# Predicting how a tilted single-step surface responds

**Question.** A one-dimensional model surface has mean slope $m=$ 0.5. Its local minima flip up at the assumed rate $p=$ 5 s⁻¹ and its local maxima flip down at the assumed rate $q=$ 1 s⁻¹. How do the growth velocity $v$, the KPZ coefficient $\lambda$ and the roughness coefficient $A$ respond when one condition is changed?

**Conventions.** Neighbouring columns are one length unit apart and differ in height by $s=\pm1$. A flip moves a column by two height units. Heights and distances are pure numbers, so $v$ and $\lambda$ carry the unit s⁻¹. $A$ is the stationary variance of the height difference per unit length.

## Build the tool

**Stop: which configurations are favoured in the stationary state?**

Close the row of bonds into a ring, with the total height gain per turn held fixed. Runs of up-bonds and down-bonds alternate, so the numbers of minima and maxima are equal, $N_{\min}=N_{\max}$. A configuration is left at the total rate $pN_{\min}+qN_{\max}$. An upward flip that enters it ends at one of its maxima, and a downward flip at one of its minima. With equal weights the entry rate is therefore $pN_{\max}+qN_{\min}$, which equals the exit rate. No configuration is favoured.

A product state of independent bonds, with

$$P(s=\pm1)=\frac{1\pm m}{2},$$

has weights that depend only on the number of up-bonds. Flips conserve this number, so the product state is stationary too. It describes the long surface of mean slope $m$.

**Stop: what velocity follows?**

A minimum needs a down-bond on its left and an up-bond on its right. A maximum needs the reverse. Each has probability $(1-m^2)/4$, and each flip counts two height units:

$$v(m)=2(p-q)\,\frac{1-m^2}{4}=\frac{(p-q)(1-m^2)}{2}.$$

Write the height as $h=mx+v(m)t+\eta$, with the KPZ equation for the deviation $\eta$:

$$\partial_t\eta=v'(m)\,\partial_x\eta+\nu\,\partial_x^2\eta+\frac{\lambda}{2}(\partial_x\eta)^2+\xi.$$

An additional uniform tilt changes the velocity through the first and third terms on the right. Matching the second-order term to the expansion of $v$ gives

$$\lambda=v''(m)=-(p-q).$$

Since $s^2=1$ and the mean of $s$ is $m$, each bond has variance $1-m^2$. Variances of independent bonds add, so

$$A=1-m^2.$$

At the starting point, $v=$ 1.50 s⁻¹, $\lambda=$ −4 s⁻¹ and $A=$ 0.750.

## Change 1: a steeper surface

The slope rises to 0.7; the rates stay fixed.

**Stop: which of the three quantities change?**

*Reasoning.* A steeper surface has fewer minima and maxima. Both $v$ and $A$ contain the factor $1-m^2$, so they fall by the same fraction. $\lambda$ does not contain $m$ and stays put.

*Calculation.* For a slope change $\delta$,

$$\Delta v=-(p-q)\left(m\delta+\frac{\delta^2}{2}\right).$$

The linear part contributes −0.400 s⁻¹ and the curvature part −0.0800 s⁻¹. Together they give $\Delta v=$ −0.480 s⁻¹, a relative change of −32% in both $v$ and $A$.

## Change 2: faster downward flips

Return to the starting point and raise $q$ to 3 s⁻¹.

**Stop: does the surface become smoother?**

*Reasoning.* The stationary weights contain neither rate, so $A$ is unchanged. The excess $p-q$ is halved. The velocity halves, and so does the magnitude of $\lambda$, which remains negative.

*Calculation.* The velocity becomes 0.750 s⁻¹ and $\lambda$ becomes −2 s⁻¹.

## Change 3: both rates scaled

From the starting point, multiply $p$ and $q$ by 1.5.

**Stop: what does a common factor do?**

*Reasoning.* It speeds up every flip equally. $v$ and $\lambda$ acquire the factor, while $A$ keeps its value.

*Calculation.* $\Delta v=$ 0.750 s⁻¹ and $\Delta\lambda=$ −2 s⁻¹.

## Change 4: downward flips win

From the starting point, raise $q$ to 9 s⁻¹.

**Stop: predict both signs.**

*Reasoning.* Now $q>p$, so the surface recedes and $\lambda$ turns positive. The difference $p-q$ has the same magnitude as at the start, so $v$ and $\lambda$ reverse sign without changing size. $A$ is again unchanged.

*Calculation.* $v=$ −1.50 s⁻¹ and $\lambda=$ 4 s⁻¹.

## Check your predictions

| Condition | $v$ (s⁻¹) | $\lambda$ (s⁻¹) | $A$ |
|---|---:|---:|---:|
| Starting point | 1.50 | −4 | 0.750 |
| Steeper surface | 1.02 | −4 | 0.510 |
| Faster downward flips | 0.750 | −2 | 0.750 |
| Both rates scaled | 2.25 | −6 | 0.750 |
| Downward flips win | −1.50 | 4 | 0.750 |

Slope acts on $v$ and $A$ through $1-m^2$; the rates act on $v$ and $\lambda$ through $p-q$.

The growth velocity $v$ is plotted against the mean slope $m$ for three downward rates $q$, with $p$ fixed at 5 s⁻¹. Each curve approaches zero as the surface steepens towards $m=1$, and its curvature is $\lambda$. Raising $q$ from 1 to 3 s⁻¹ flattens the curve, while $q=$ 9 s⁻¹ turns it into the mirror image of the first.

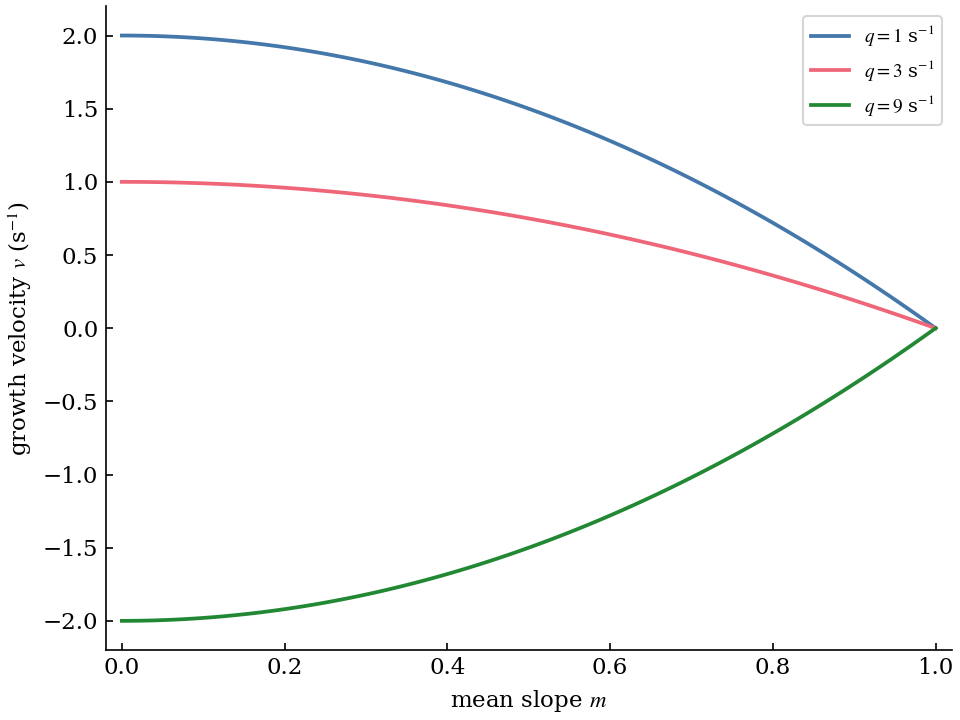

